THE MOLECULAR VIRIAL THEOREM AND A TRIAL FUNCTION OF FIXED SIZE

For two clamped nuclei a distance R apart, the molecular virial theorem links the mean kinetic energy T of the electrons, the mean potential energy V and the slope of the potential curve E = T + V:

   2T + V + R dE/dR = 0.   (1)

It gives the force between the nuclei from two mean values at a single distance. The attempt in section 2 uses it in this way and is wrong. It applies (1) to a trial function whose size has not been optimised, and it finds a long-range attraction six times too weak for a model of Li₂.

1. Conventions and model

The nuclei are held fixed, as in the electronic step of the Born-Oppenheimer separation. The electrons are non-relativistic and no external field acts. T contains no nuclear kinetic energy, and V includes the repulsion between the nuclei. The force is F = −dE/dR, so a negative force is an attraction. The symbol Δ means the value at R minus the value at infinite separation, and the dispersion tail is written ΔE = −C₆/R⁶.

Each Li atom is modelled as one electron of mass m bound to a point core of charge +e. The cores take the part of the nuclei, and m is a parameter that sets the binding energy of the model atom. The charges sit in a uniform medium of relative permittivity εᵣ, which is 1 for Li₂. The units of length and energy are

   a = 4πε₀εᵣħ²/(m e²),   E* = e²/(4πε₀εᵣ a) = ħ²/(m a²).   (2)

Up to section 6, all lengths are in units of a and all energies in units of E*.

Core A lies at the origin and core B at a distance R along the unit vector ẑ. Electron 1 has the position s₁ = (x₁, y₁, z₁) measured from A, and electron 2 has the position s₂ = (x₂, y₂, z₂) measured from B. The lengths of these vectors are r₁ and r₂. The Coulomb interaction between the two atoms is

   U = 1/R + 1/|Rẑ + s₂ − s₁| − 1/|Rẑ + s₂| − 1/|Rẑ − s₁|.

When U is expanded in the electron coordinates, the terms of order zero and one cancel. The second-order term is the dipole-dipole interaction w/R³, with

   w = x₁x₂ + y₁y₂ − 2z₁z₂.

We adopt three premises for the tail: R is much larger than 1, U is replaced by w/R³ in all mean values, and electrons are not exchanged between the atoms. The kinetic and potential operators are then

   T̂ = −½∇₁² − ½∇₂²,   V̂ = −1/r₁ − 1/r₂ + w/R³.   (3)

Multiplying all lengths, R included, by a common factor divides V̂ by that factor. This holds for each Coulomb term, and it holds for w/R³, which has two lengths in the numerator and three in the denominator. Expansions in 1/R are kept through R⁻⁶ for energies and R⁻⁷ for forces, unless a higher order is written.

2. The wrong attempt

Step 1. Start from the separated atoms. The ground state of one model atom is φ = exp(−r)/√π, with kinetic energy ½, potential energy −1 and total energy −½. For the product Ψ₀ = φ(r₁)φ(r₂) at infinite separation,

   T = 1,   V = −2,   E = −1.

Here 2T + V = 0, in agreement with (1).

Step 2. Let the two dipoles correlate. Take the trial function

   Ψ = (1 + λw)Ψ₀/√(1 + 6λ²),   (4)

with one real parameter λ. Its mean values follow from the three functions xφ, yφ and zφ. These are orthonormal p functions, each with the radial part f = (2/√3) r exp(−r). With integrals from 0 to ∞, each has

   kinetic energy = ½ ∫ [(df/dr)² + 2f²/r²] r² dr = ½,

   potential energy = −∫ f² r dr = −½.

The function wΨ₀ is a sum of three orthonormal products of p functions, with coefficients 1, 1 and −2. Its squared norm is therefore 1 + 1 + 4 = 6, which explains the denominator in (4). Once normalised, it has kinetic energy 1, and the attraction of the electrons to their own cores contributes −1.

Inverting electron 1 through its core changes the sign of w and leaves T̂ and the two core attractions unchanged. Hence T̂ and the core attractions have no matrix element between Ψ₀ and wΨ₀, and w has zero mean in each of these two functions. The remaining matrix element is that of w/R³ between Ψ₀ and wΨ₀, which equals 6/R³. Collecting the terms gives

   T = 1,   V = −2 + (6λ² + 12λ/R³)/(1 + 6λ²).   (5)

Step 3. Minimise the energy. At large R the best λ is small, so to leading order we minimise 6λ² + 12λ/R³. The minimum lies at λ = −1/R³, where

   ΔT = 0,   ΔV = −6/R⁶.   (6)

Step 4, the wrong one. Argue that Ψ has been optimised, and that it obeys the virial theorem at infinite separation, so that it must obey (1) at finite R too. Insert its mean values:

   R dE/dR = −2T − V = 6/R⁶.   (7, wrong)

Divide by R to get the slope, and integrate inward from infinity to get the curve:

   F = −6/R⁷,   ΔE = −1/R⁶,   C₆ = 1.   (8, wrong)

On the same reasoning (6) would be the division of the binding energy demanded by the theorem. The atoms would attract because their potential energy falls while their kinetic energy stays constant. This conclusion is wrong as well.

3. The symptom

The energy of the trial function is the sum of its two parts, and adding them needs no theorem. From (6),

   ΔE = −6/R⁶,   F = −36/R⁷,   C₆ = 6.   (9)

One wave function has produced two potential curves, (8) and (9), which differ by a factor of six.

Other rearrangements of (1) add to the contradiction. Eliminating V gives T = −E − R dE/dR, so a tail −C₆/R⁶ requires ΔT = −5C₆/R⁶. The value ΔT = 0 in (6) would then mean C₆ = 0, with no attraction at all. Eliminating T gives V = 2E + R dE/dR, which requires ΔV = 4C₆/R⁶. The value ΔV = −6/R⁶ would then mean C₆ = −3/2, a repulsion.

A single quantity measures the inconsistency. Define the virial residual D as the left side of (1), with the slope obtained by differentiating the trial energy itself. From (6) and (9),

   D = 2T + V + R dE/dR = −6/R⁶ + 36/R⁶ = 30/R⁶.   (10)

The residual does not vanish, and it is of the same order in 1/R as the binding energy being calculated.

Checking that −V/T is close to 2 would miss the fault. The trial function gives −V/T = 2 + 6/R⁶, which tends to 2 at large R. On a sloping curve, however, (1) demands −V/T = 2 + (R/T) dE/dR, and with the slope from (9) this is 2 + 36/R⁶. The faulty function lies closer to 2 than a function that obeys the theorem.

4. The faulty line

Equations (4) to (6) are correct statements about the trial function. The fault is line (7), which sets D = 0 without establishing the condition for it. We find that condition by changing the size of an arbitrary wave function.

Take N electrons and any number of nuclei. Write q for the set of electron positions and Q for the set of nuclear positions R_A, all measured from one origin. Let Φ(q; Q) be normalised at every geometry and differentiable in Q, with finite, differentiable mean values T(Q) and V(Q). It need not be an eigenfunction. For a positive number η define the scaled copy

   Φ_η(q; Q) = η^(3N/2) Φ(ηq; ηQ).   (11)

The prefactor preserves the norm. A feature of Φ that sits on a nucleus stays on that nucleus, since ηq = ηR_A means q = R_A. The electron cloud around it shrinks for η > 1 and swells for η < 1.

Now evaluate the energy of Φ_η with the nuclei at Q, using q′ = ηq as the integration variable. Each second derivative in the kinetic operator brings a factor η². For the potential, the scaling property stated after (3), which any sum of Coulomb terms shares, gives V̂(q′/η; Q) = ηV̂(q′; ηQ). Therefore

   E_η(Q) = η² T(ηQ) + η V(ηQ).   (12)

Differentiate with respect to η and set η = 1. The prefactors give 2T + V. The arguments give, by the chain rule, the sum of R_A·∇_A(T + V) over the nuclei, where ∇_A is the gradient with respect to R_A. Thus

   dE_η/dη at η = 1 equals 2T + V + Σ_A R_A·∇_A E.   (13)

For a diatomic the energy depends on the nuclear positions through their distance R, and the sum becomes R dE/dR. The right side of (13) is then the residual D.

The residual is therefore the slope of the energy with respect to the scale parameter η. It vanishes if the energy is stationary under scaling, and otherwise it does not. Step 3 made the energy stationary in λ, but every function of the form (4) decays as exp(−r₁ − r₂), whatever λ is. The scaled copies decay as exp(−ηr₁ − ηr₂) and were never tried. By (10) the slope is positive, so lowering η below 1 lowers the energy. The size that was best for the separated atoms is no longer best at finite R.

5. The mended derivation

The theorem and its condition

The left side of (13) vanishes in each of two cases. In the first, Φ is a bound eigenfunction of Ĥ = T̂ + V̂. A small change δΦ then alters the mean energy, to first order, by 2 Re⟨δΦ|(Ĥ − E)Φ⟩, which is zero. Scaling is one such change.

In the second case, Φ makes the energy stationary, at each geometry, within a family of trial functions that contains the scaled copies (11). Scaling is then one of the variations already made. In both cases

   2T + V + Σ_A R_A·∇_A E = 0.   (14)

This is the molecular virial theorem, and (1) is its diatomic form. Solving (1) together with E = T + V gives

   T = −E − R dE/dR,   V = 2E + R dE/dR.   (15)

If the residual is not zero, the same algebra adds D to the right side of the formula for T and subtracts D from that for V. The two corrections cancel in the sum. The expression (2T + V)/R, which equals the force when (1) holds, becomes F + D/R.

Two consequences follow from (15). The first concerns a minimum of the curve, at R = Rₑ. Differentiating the formula for T gives dT/dR = −2 dE/dR − R d²E/dR². At the minimum the first term vanishes, so the force constant kₑ, defined as d²E/dR² at Rₑ, is

   kₑ = −(1/Rₑ) dT/dR at R = Rₑ.   (16)

For positive kₑ, the kinetic energy thus rises when the bond is compressed from equilibrium.

The second concerns a tail ΔE = −Cₙ/Rⁿ, taken as the leading term of an expansion that may be differentiated term by term. Then R dE/dR = nCₙ/Rⁿ, which vanishes at infinity. Subtracting the values for the separated atoms from (15) leaves

   ΔT = −(n − 1)Cₙ/Rⁿ,   ΔV = (n − 2)Cₙ/Rⁿ.   (17)

For an attractive tail with n > 2, the kinetic energy falls and the potential energy rises as the atoms approach. For n = 6 the changes are −5C₆/R⁶ and +4C₆/R⁶.

The repaired trial function

To meet the condition, replace (4) by η³Ψ(ηs₁, ηs₂) and treat both λ and η as parameters. Scaling a member of this family gives another member, so the second case stated before (14) applies. The kinetic energy gains a factor η² and the core attractions a factor η. The mean of w, a product of two lengths, gains a factor 1/η². Equation (5) becomes

   T = η²,   V = −2η + (6ηλ² + 12λ/(η²R³))/(1 + 6λ²).   (18)

To leading order the best λ is now −1/(η³R³), and the energy is

   E = η² − 2η − 6/(η⁵R⁶).   (19)

Its slope with respect to η is 2(η − 1) + 30/(η⁶R⁶). At η = 1 this is 30/R⁶, the residual found in (10), as (13) requires. We take the stationary point that joins on to the separated atoms, which is the local minimum next to η = 1:

   η = 1 − 15/R⁶.   (20)

Each electron cloud swells by the fraction 15/R⁶. The kinetic energy η² therefore falls by 30/R⁶.

The potential energy changes in three ways. The dipole-dipole term contributes −12/R⁶. Mixing in the p functions weakens the core attraction and contributes +6/R⁶. These two made up the −6/R⁶ of the wrong attempt. The swelling weakens the core attraction further, through the term −2η, and contributes +30/R⁶. Altogether,

   ΔT = −30/R⁶,   ΔV = +24/R⁶,   ΔE = −6/R⁶.   (21)

These values were obtained from the mean values (18), without use of the theorem, and they agree with (17) for n = 6 and C₆ = 6. The step that failed now works: (2T + V)/R = (−60 + 24)/R⁷ = −36/R⁷, which is the force in (9). The coefficient 6 is the value for this trial family. The theorem fixes how a tail is divided between T and V and leaves its strength to be calculated.

Why scaling leaves the tail unchanged

Put η = 1 + δ in (19). To leading order the energy changes by δ² + 30δ/R⁶, and at δ = −15/R⁶ this is −(15/R⁶)². Optimising the scale thus changes E at order R⁻¹², beyond the order of the tail. T and V, taken separately, change in first order in δ, by +2δ and −2δ, and these changes are of order R⁻⁶. A trial function can therefore have the same tail as its scale-optimised form and still divide that tail wrongly between T and V.

The expansion in 1/R can be checked. At fixed η, minimising (18) over λ amounts to finding the lower eigenvalue of a symmetric 2 × 2 matrix. Its diagonal elements are η² − 2η and η² − η, and its off-diagonal element is √6/(η²R³). The eigenvalue is

   E = η² − 3η/2 − √(η²/4 + 6/(η⁴R⁶)).   (22)

Locating the minimum of (22) next to η = 1 numerically, and evaluating (18) there, gives T and V with no expansion in 1/R.

6. The size of the error

We now restore units. For the Li₂ model take εᵣ = 1 and an assumed binding energy of 5 eV for the electron of each atom. The binding energy is E*/2, so E* = 10 eV. Equation (2) then gives a = 1.44 Å and a mass parameter m of 0.367 electron masses. The numbers that follow belong to this model and to the trial functions above.

At a separation of 1.5 nm we have R/a = 10.4. Each 1/R⁶ in the energy formulas stands for E*(a/R)⁶ = 0.00783 meV. The two calculations compare as follows.

   Coefficient C₆ obtained through the virial force
      wrong: 89.1 eV Å⁶
      mended: 535 eV Å⁶

   Force (2T + V)/R
      wrong: −0.0313 meV/nm
      mended: −0.188 meV/nm

   Kinetic energy change ΔT
      wrong: 0
      mended: −0.235 meV

   Potential energy change ΔV
      wrong: −0.0470 meV
      mended: 0.188 meV

   Direct sum ΔT + ΔV
      both: −0.0470 meV

The wrong attempt misses five sixths of the force. It puts T too high and V too low by D = 0.235 meV, five times the binding energy at this distance, and it gives ΔV the wrong sign. The repair is a fractional swelling of 1.17 × 10⁻⁵, which lowers the total energy by 1.38 × 10⁻⁶ meV. The mended values of ΔT, ΔV and the force agree with those from the unexpanded equations (18) and (22) to better than one part in a thousand.

The curve of ΔE stays almost flat at −0.0470 meV as the electron clouds swell, while ΔT falls and ΔV rises by nearly equal amounts. The figure plots these three and the residual D against the swelling 1 − η, in units of (a/R)⁶, from (18) and (22) for the Li₂ model at R = 1.5 nm with λ optimised at each η. The residual is 0.235 meV at the fixed size η = 1 and passes through zero at 1 − η = 15(a/R)⁶, the only point on the plot where the energy is divided as the virial theorem demands.

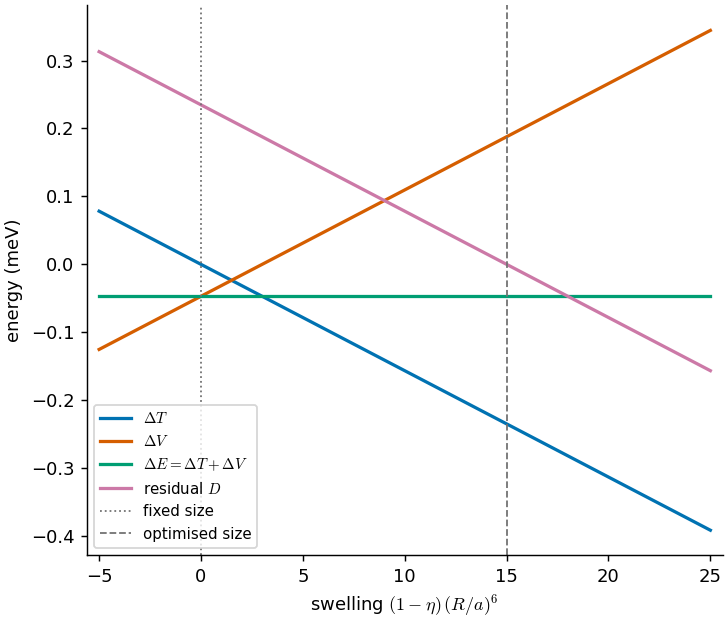

The operators (3) also define a model of two neutral shallow donors in a semiconductor, with the fixed donor ions as the cores. Take an assumed isotropic effective mass of 0.3 electron masses and an assumed relative permittivity of 12. Equation (2) gives a = 2.12 nm and E* = 56.7 meV. For donors 20 nm apart, the tail is ΔE = −4.78 × 10⁻⁴ meV, and the function of fixed size assigns all of it to the potential energy. The scale-optimised function gives ΔT = −0.00239 meV and ΔV = 0.00191 meV. The virial force changes from the wrong −2.39 × 10⁻⁵ meV/nm to −1.43 × 10⁻⁴ meV/nm.

The relative error of the wrong force, measured against the mended one, is the same in both systems, because the two forces are fixed multiples, −6 and −36, of the same quantity E*a⁶/R⁷. The error does not shrink with distance. For the function of fixed size, D/T falls as 30(a/R)⁶ and is 2.35 × 10⁻⁵ in the Li₂ example, while D divided by R dE/dR stays at 5/6 throughout the tail. Since the virial force is F + D/R, this second ratio is the magnitude of its relative departure from the force F = −dE/dR given by the trial energy.